\section*{Yukawa and Slater integrals through Ten-no's function}

\subsection*{Conventions}

We use atomic units, with lengths in bohr ($a_0$). An unnormalised $s$ Gaussian with exponent $a>0$ and centre $\mathbf A$ is $\phi_a(\mathbf r)=\exp(-a|\mathbf r-\mathbf A|^2)$, and $\phi_b$, $\phi_c$, $\phi_d$ are defined likewise. A kernel $g$ is a function of the distance $r_{12}=|\mathbf r_1-\mathbf r_2|$, bounded in magnitude by a constant times $1+1/r_{12}$. Its two-electron integral is
\begin{equation}
(ab|g|cd)=\iint \phi_a(\mathbf r_1)\phi_b(\mathbf r_1)\,g(r_{12})\,\phi_c(\mathbf r_2)\phi_d(\mathbf r_2)\,\mathrm d^3r_1\,\mathrm d^3r_2 .
\end{equation}
The Yukawa kernel is $e^{-\gamma r}/r$ and the Slater kernel is $e^{-\gamma r}$, both with $\gamma>0$. We abbreviate
\begin{equation}
p=a+b,\quad q=c+d,\quad \mathbf P=\frac{a\mathbf A+b\mathbf B}{p},\quad \mathbf Q=\frac{c\mathbf C+d\mathbf D}{q},
\end{equation}
\begin{equation}
\rho=\frac{pq}{p+q},\quad \mathbf R=\mathbf P-\mathbf Q,\quad T=\rho R^2,\quad U=\frac{\gamma^2}{4\rho}.
\end{equation}
Ten-no's function is
\begin{equation}\label{eq:G}
G_m(T,U)=\int_0^1 t^{2m}E(t)\,\mathrm dt,\qquad E(t)=\exp\!\left[-Tt^2+U(1-t^{-2})\right].
\end{equation}
For $T\ge0$ and $U>0$, $E(t)$ vanishes faster than any power of $t$ as $t\to0$. Hence $G_m$ exists for every integer $m$, negative values included, and may be differentiated under the integral sign.

\subsection*{Problem 1. From six dimensions to three}

Show that
\begin{equation}\label{eq:red}
(ab|g|cd)=\Lambda\,I_0[g],\qquad I_0[g]=\int g(r)\,e^{-\rho|\mathbf r-\mathbf R|^2}\,\mathrm d^3r,
\end{equation}
with a factor $\Lambda$ independent of the kernel, and that the centres enter $I_0$ through the single variable $T$.

\paragraph{Solution.} Completing the square gives the Gaussian product rule
\begin{equation}\label{eq:prod}
\phi_a\phi_b=K_{ab}\,e^{-p|\mathbf r-\mathbf P|^2},\qquad K_{ab}=\exp\!\left(-\frac{ab}{p}|\mathbf A-\mathbf B|^2\right),
\end{equation}
and the same for $\phi_c\phi_d$. Introduce $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf s=(p\mathbf r_1+q\mathbf r_2)/(p+q)$, a change of variables whose Jacobian has magnitude one. With $\mathbf W=(p\mathbf P+q\mathbf Q)/(p+q)$ the exponent separates:
\begin{equation}
p|\mathbf r_1-\mathbf P|^2+q|\mathbf r_2-\mathbf Q|^2=(p+q)|\mathbf s-\mathbf W|^2+\rho|\mathbf r-\mathbf R|^2 .
\end{equation}
The kernel does not depend on $\mathbf s$, so the Gaussian integral over $\mathbf s$ yields \eqref{eq:red} with
\begin{equation}
\Lambda=K_{ab}K_{cd}\left(\frac{\pi}{p+q}\right)^{3/2}.
\end{equation}
Integration over the directions of $\mathbf r$ leaves
\begin{equation}
I_0[g]=4\pi\int_0^\infty r^2g(r)\,e^{-\rho r^2-T}\,\frac{\sinh(2r\sqrt{\rho T})}{2r\sqrt{\rho T}}\,\mathrm dr .
\end{equation}
At fixed $\rho$ this is a function of $T$. It is smooth down to $T=0$, because $\sinh(x)/x$ is a power series in $x^2$.

\subsection*{Problem 2. The starting integrals}

Define the starting integrals by
\begin{equation}\label{eq:Im}
I_m[g]=\left(-\frac{\partial}{\partial T}\right)^{m}I_0[g],\qquad m=0,1,2,\dots,
\end{equation}
with $\rho$ and the kernel held fixed. Express through them the integral $(a_xb|g|cd)$, in which $\phi_a$ is replaced by the $p$ function $(x-A_x)\phi_a$.

\paragraph{Solution.} Since $(x-A_x)\phi_a=(2a)^{-1}\partial\phi_a/\partial A_x$, we differentiate \eqref{eq:red}. The centre appears in $K_{ab}$ and in $T$:
\begin{equation}
\frac{1}{2a}\frac{\partial K_{ab}}{\partial A_x}=(P_x-A_x)K_{ab},\qquad \frac{1}{2a}\frac{\partial T}{\partial A_x}=\frac{\rho}{p}R_x .
\end{equation}
Therefore
\begin{equation}\label{eq:p}
(a_xb|g|cd)=\Lambda\left[(P_x-A_x)\,I_0[g]-\frac{\rho}{p}R_x\,I_1[g]\right].
\end{equation}
Each further derivative with respect to a centre raises $m$ by at most one. Four Cartesian Gaussians whose polynomial degrees add up to $\ell$ thus require $I_0,\dots,I_\ell$, with coefficients that do not depend on the kernel.

\subsection*{Problem 3. The Yukawa kernel as a sum of Gaussians}

Prove that for $r>0$
\begin{equation}\label{eq:tr}
\frac{e^{-\gamma r}}{r}=\frac{2}{\sqrt\pi}\int_0^\infty\exp\!\left(-u^2r^2-\frac{\gamma^2}{4u^2}\right)\mathrm du .
\end{equation}

\paragraph{Solution.} Put $w=ru-\gamma/(2u)$, so that the exponent equals $-w^2-\gamma r$. As $u$ runs from $0$ to $\infty$, $w$ increases from $-\infty$ to $\infty$, and
\begin{equation}
\sqrt\pi=\int_{-\infty}^{\infty}e^{-w^2}\,\mathrm dw=\int_0^\infty e^{-w^2}\left(r+\frac{\gamma}{2u^2}\right)\mathrm du .
\end{equation}
The substitution $u\to\gamma/(2ru)$ reverses the sign of $w$ and turns the second term of the last integral into the first. The two terms are therefore equal, and $\int_0^\infty e^{-w^2}\,\mathrm du=\sqrt\pi/(2r)$. Multiplication by $2e^{-\gamma r}/\sqrt\pi$ gives \eqref{eq:tr}.

\subsection*{Problem 4. The Yukawa starting integrals}

Express $I_m[e^{-\gamma r}/r]$ through Ten-no's function.

\paragraph{Solution.} Insert \eqref{eq:tr} into \eqref{eq:red}. The integrand is positive, so Tonelli's theorem lets us integrate over $\mathbf r$ first. The product rule \eqref{eq:prod}, applied to the exponents $u^2$ and $\rho$, gives
\begin{equation}
I_0\!\left[\frac{e^{-\gamma r}}{r}\right]=\frac{2}{\sqrt\pi}\int_0^\infty\left(\frac{\pi}{\rho+u^2}\right)^{3/2}\exp\!\left(-\frac{Tu^2}{\rho+u^2}-\frac{\gamma^2}{4u^2}\right)\mathrm du .
\end{equation}
Now substitute $t^2=u^2/(\rho+u^2)$, which maps the range of integration onto $0<t<1$. Then
\begin{equation}
\rho+u^2=\frac{\rho}{1-t^2},\qquad \mathrm du=\frac{\sqrt\rho\,\mathrm dt}{(1-t^2)^{3/2}},\qquad \frac{\gamma^2}{4u^2}=U(t^{-2}-1).
\end{equation}
The powers of $1-t^2$ cancel, the constants combine to $2\pi/\rho$, and the exponential becomes $E(t)$. Each application of $-\partial/\partial T$ brings down a factor $t^2$, so $-\partial G_m/\partial T=G_{m+1}$ and
\begin{equation}\label{eq:Y}
\boxed{\,I_m\!\left[\frac{e^{-\gamma r}}{r}\right]=\frac{2\pi}{\rho}\,G_m(T,U)\,}
\end{equation}

\subsection*{Problem 5. The Slater starting integrals}

Obtain $I_m[e^{-\gamma r}]$ from \eqref{eq:Y} and determine its sign.

\paragraph{Solution.} The two kernels are related by $e^{-\gamma r}=-\partial_\gamma(e^{-\gamma r}/r)$. The Gaussian weight in \eqref{eq:red} allows this derivative to be taken outside the integral, and it commutes with $\partial/\partial T$ because $T$ does not contain $\gamma$. On the right of \eqref{eq:Y}, $\gamma$ enters through $U$, and the definition \eqref{eq:G} gives
\begin{equation}
\frac{\partial G_m}{\partial U}=G_m-G_{m-1},\qquad \frac{\partial U}{\partial\gamma}=\frac{\gamma}{2\rho}.
\end{equation}
By the chain rule,
\begin{equation}\label{eq:S}
\boxed{\,I_m[e^{-\gamma r}]=\frac{\pi\gamma}{\rho^2}\left[G_{m-1}(T,U)-G_m(T,U)\right]}
\end{equation}
The bracket is the integral of $t^{2m-2}(1-t^2)E(t)$ over $0<t<1$, so every Slater starting integral is positive. The set $G_{-1},G_0,\dots,G_\ell$ supplies both kernels up to total degree $\ell$.

\subsection*{Problem 6. Evaluating the function}

Find $G_{-1}$ and $G_0$ in closed form, and a recurrence for the higher orders.

\paragraph{Solution.} Define
\begin{equation}
w_\pm(t)=\frac{\sqrt U}{t}\pm\sqrt T\,t,\qquad \kappa_\pm=\sqrt U\pm\sqrt T,\qquad X_\pm=e^{\kappa_\pm^2}\operatorname{erfc}\kappa_\pm ,
\end{equation}
where $\operatorname{erfc}x=(2/\sqrt\pi)\int_x^\infty e^{-w^2}\,\mathrm dw$. For either sign $E=\exp(\kappa_\pm^2-T-w_\pm^2)$, and $w_\pm$ goes from $\infty$ at $t=0$ to $\kappa_\pm$ at $t=1$. Integrating $E$ times $-\mathrm dw_\pm/\mathrm dt=\sqrt U\,t^{-2}\mp\sqrt T$ gives
\begin{equation}
\sqrt U\,G_{-1}\mp\sqrt T\,G_0=\frac{\sqrt\pi}{2}\,e^{-T}X_\pm .
\end{equation}
The sum and the difference of these two equations yield, for $T>0$,
\begin{equation}\label{eq:closed}
G_{-1}=\frac{e^{-T}}{4}\sqrt{\frac{\pi}{U}}\,(X_-+X_+),\qquad G_0=\frac{e^{-T}}{4}\sqrt{\frac{\pi}{T}}\,(X_--X_+).
\end{equation}
For the recurrence, integrate
\begin{equation}
\frac{\mathrm d}{\mathrm dt}\left[t^{2m+1}E\right]=\left[(2m+1)t^{2m}-2Tt^{2m+2}+2Ut^{2m-2}\right]E
\end{equation}
from $0$ to $1$. The boundary terms are $e^{-T}$ at the upper end and zero at the lower end, so
\begin{equation}\label{eq:rec}
2T\,G_{m+1}=(2m+1)\,G_m+2U\,G_{m-1}-e^{-T}.
\end{equation}
At $T=0$ we have $X_+=X_-$, and the left side of \eqref{eq:rec} vanishes. For $m\ge0$ this leaves
\begin{equation}\label{eq:zero}
G_{-1}(0,U)=\frac12\sqrt{\frac{\pi}{U}}\,e^{U}\operatorname{erfc}\sqrt U,\qquad G_m(0,U)=\frac{1-2U\,G_{m-1}(0,U)}{2m+1}.
\end{equation}

\subsection*{Problem 7. The limit of a vanishing exponent}

As $\gamma\to0$ the two kernels tend to $1/r$ and to $1$. Find the limits of \eqref{eq:Y} and, for $m=0$, of \eqref{eq:S}.

\paragraph{Solution.} On the range of integration $E(t)\le e^{-Tt^2}$. For $m\ge0$, dominated convergence therefore takes $G_m$ to the Boys function $F_m(T)=\int_0^1t^{2m}e^{-Tt^2}\,\mathrm dt$, and \eqref{eq:Y} becomes the Coulomb starting integral $(2\pi/\rho)F_m(T)$.

The plot below shows $G_0(T,U)$, the Yukawa starting integral $I_0$ in units of $2\pi/\rho$, against $T$ for $U=0.045$, $0.45$ and $1.8$, together with its Coulomb limit $F_0(T)$. The curves approach the Boys function from below as $U$ decreases. A larger $U$ lowers the integral already at $T=0$ and makes it fall faster as the product centres move apart.

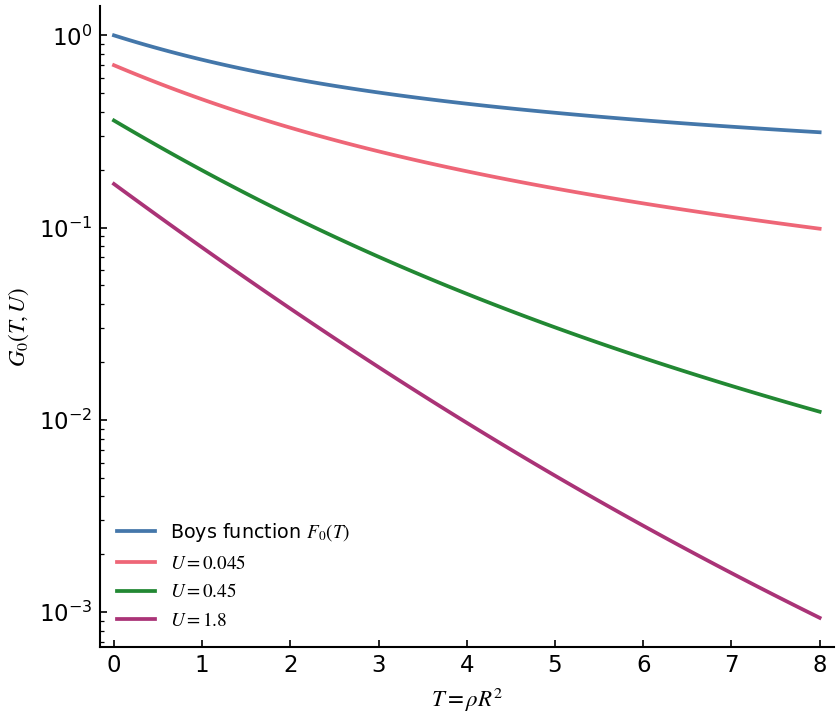

The Slater prefactor can be written as $2\pi\sqrt U/\rho^{3/2}$. The product $\sqrt U\,G_0$ tends to zero because $G_0\le1$. By \eqref{eq:closed} and $\operatorname{erfc}x+\operatorname{erfc}(-x)=2$, the product $\sqrt U\,G_{-1}$ tends to $\sqrt\pi/2$. Thus $I_0\to(\pi/\rho)^{3/2}$, which is the value of \eqref{eq:red} for $g=1$.

\subsection*{Problem 8. The squared Slater factor}

Take the correlation factor $f(r)=-e^{-\gamma r}/\gamma$, normalised to the slope $f'(0)=1$. Find the starting integrals of $f$ and $f^2$. Reduce the double commutator of $f(r_{12})$ with the kinetic energy $\hat H_{\mathrm{kin}}=-\tfrac12(\nabla_1^2+\nabla_2^2)$ to the same integrals.

\paragraph{Solution.} Dividing \eqref{eq:S} by $-\gamma$ gives
\begin{equation}\label{eq:f}
I_m[f]=-\frac{\pi}{\rho^2}\left[G_{m-1}(T,U)-G_m(T,U)\right].
\end{equation}
The square $f^2=e^{-2\gamma r}/\gamma^2$ is a multiple of a Slater kernel with exponent $2\gamma$. Replacing $\gamma$ by $2\gamma$ in \eqref{eq:S} doubles the prefactor, turns $U$ into $4U$ and leaves $T$ unchanged. With $U$ still denoting $\gamma^2/(4\rho)$,
\begin{equation}\label{eq:f2}
I_m[f^2]=\frac{2\pi}{\gamma\rho^2}\left[G_{m-1}(T,4U)-G_m(T,4U)\right].
\end{equation}
The product rule of differentiation gives $[\hat H_{\mathrm{kin}},f]=-\sum_{i=1}^2\left(\tfrac12\nabla_i^2f+\nabla_if\cdot\nabla_i\right)$. The first term in the sum is multiplicative and commutes with $f$. Since $|\nabla_if|=e^{-\gamma r_{12}}$ for either electron, the second term gives
\begin{equation}\label{eq:dc}
[f,[\hat H_{\mathrm{kin}},f]]=|\nabla_1f|^2+|\nabla_2f|^2=2\gamma^2f^2 .
\end{equation}
Its starting integrals are those of \eqref{eq:f2} multiplied by $2\gamma^2$.

\subsection*{Problem 9. A model of the bond in N$_2$}

Model one electron pair of N$_2$ with a normalised $s$ Gaussian on each nucleus, $\chi_A=(2\zeta/\pi)^{3/4}e^{-\zeta|\mathbf r-\mathbf A|^2}$ and likewise $\chi_B$. Nucleus $B$ lies at a distance $L$ from $A$ along the positive $z$ axis. The assumed parameters are $L=2.1\,a_0$, $\zeta=0.8\,a_0^{-2}$ and $\gamma=1.2\,a_0^{-1}$, and all numbers below belong to this model. The normalised spatial function of the pair is
\begin{equation}
\Phi=\sigma(\mathbf r_1)\,\sigma(\mathbf r_2),\qquad \sigma=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},
\end{equation}
where $S$ is the overlap of $\chi_A$ and $\chi_B$.

(a) Evaluate the distinct integrals of $f^2$ and $f$ over $\chi_A$ and $\chi_B$.

(b) Find $\langle f^2\rangle=\langle\Phi|f^2|\Phi\rangle$, the expectation value of the double commutator, and the squared norm of the part of $f\Phi$ orthogonal to $\Phi$.

(c) Evaluate $(A_zA|f^2|BB)$, in which one $\chi_A$ is replaced by the normalised $p$ function $2\sqrt\zeta\,(z-A_z)\chi_A$.

\paragraph{Solution.} (a) All four exponents equal $\zeta$, so $p=q=2\zeta$ and $\rho=\zeta$. This gives $U=0.450$ and $4U=1.80$. By \eqref{eq:prod}, the product $\chi_A\chi_B$ is centred at the midpoint of the bond and carries the factor $e^{-\zeta L^2/2}$, which equals the overlap $S=0.171$.

Let $n$ count the two-centre products in an integral. The four normalisation constants and $\Lambda$ combine to
\begin{equation}
\left(\frac{2\zeta}{\pi}\right)^{3}\left(\frac{\pi}{4\zeta}\right)^{3/2}S^n=\left(\frac{\zeta}{\pi}\right)^{3/2}S^n .
\end{equation}
With \eqref{eq:f2} and \eqref{eq:f}, and labels $i,j,k,l$ that each stand for $A$ or $B$,
\begin{equation}
(ij|f^2|kl)=\frac{2S^n}{\gamma\sqrt{\pi\zeta}}\left[G_{-1}(T,4U)-G_0(T,4U)\right],
\end{equation}
\begin{equation}
(ij|f|kl)=-\frac{S^n}{\sqrt{\pi\zeta}}\left[G_{-1}(T,U)-G_0(T,U)\right].
\end{equation}
The distance $R$ between the product centres is $0$, $L/2$ or $L$. The sixteen integrals fall into four classes, which we evaluate with \eqref{eq:closed} for $T>0$ and with \eqref{eq:zero} for $T=0$.

\begin{center}
\begin{tabular}{lccccccc}
\hline
Class & Count & $n$ & $T$ & $G_{-1}(T,4U)$ & $G_0(T,4U)$ & $f^2$ integral ($a_0^2$) & $f$ integral ($a_0$) \\
\hline
$(AA|AA)$ & 2 & 0 & 0 & $0.23089$ & $0.16878$ & $0.06530$ & $-0.22040$ \\
$(AA|BB)$ & 2 & 0 & $3.528$ & $0.02170$ & $0.01318$ & $0.00896$ & $-0.06808$ \\
$(AA|AB)$ & 8 & 1 & $0.882$ & $0.12273$ & $0.08612$ & $0.00660$ & $-0.02718$ \\
$(AB|AB)$ & 4 & 2 & 0 & $0.23089$ & $0.16878$ & $0.00192$ & $-0.00647$ \\
\hline
\end{tabular}
\end{center}

(b) Expanding the four orbitals $\sigma$ and using the counts in the table gives, for any kernel,
\begin{equation}
\langle g\rangle=\frac{(AA|g|AA)+(AA|g|BB)+4(AA|g|AB)+2(AB|g|AB)}{2(1+S)^2}.
\end{equation}
The results are $\langle f^2\rangle=0.0381\,a_0^2$ and $\langle f\rangle=-0.1495\,a_0$. By \eqref{eq:dc}, the double commutator has the expectation value $2\gamma^2\langle f^2\rangle=0.1097$ in atomic units. The part of $f\Phi$ orthogonal to $\Phi$ is $(f-\langle f\rangle)\Phi$, and its squared norm is
\begin{equation}
\langle f^2\rangle-\langle f\rangle^2=0.0157\,a_0^2 .
\end{equation}

(c) Use the $z$ component of \eqref{eq:p} with $\mathbf P=\mathbf A$, $R_z=-L$ and $\rho/p=1/2$. The term in $I_0$ vanishes, and the bracket reduces to $(L/2)I_1[f^2]$. At $T=\zeta L^2$, the recurrence \eqref{eq:rec} with $m=0$ and second argument $4U$ gives $G_1=0.00878$. Including the factor $2\sqrt\zeta\,(\zeta/\pi)^{3/2}$ from the normalisation and $\Lambda$, we obtain
\begin{equation}
(A_zA|f^2|BB)=\frac{2L}{\gamma\sqrt\pi}\left[G_0(\zeta L^2,4U)-G_1(\zeta L^2,4U)\right]=0.00869\,a_0^2 .
\end{equation}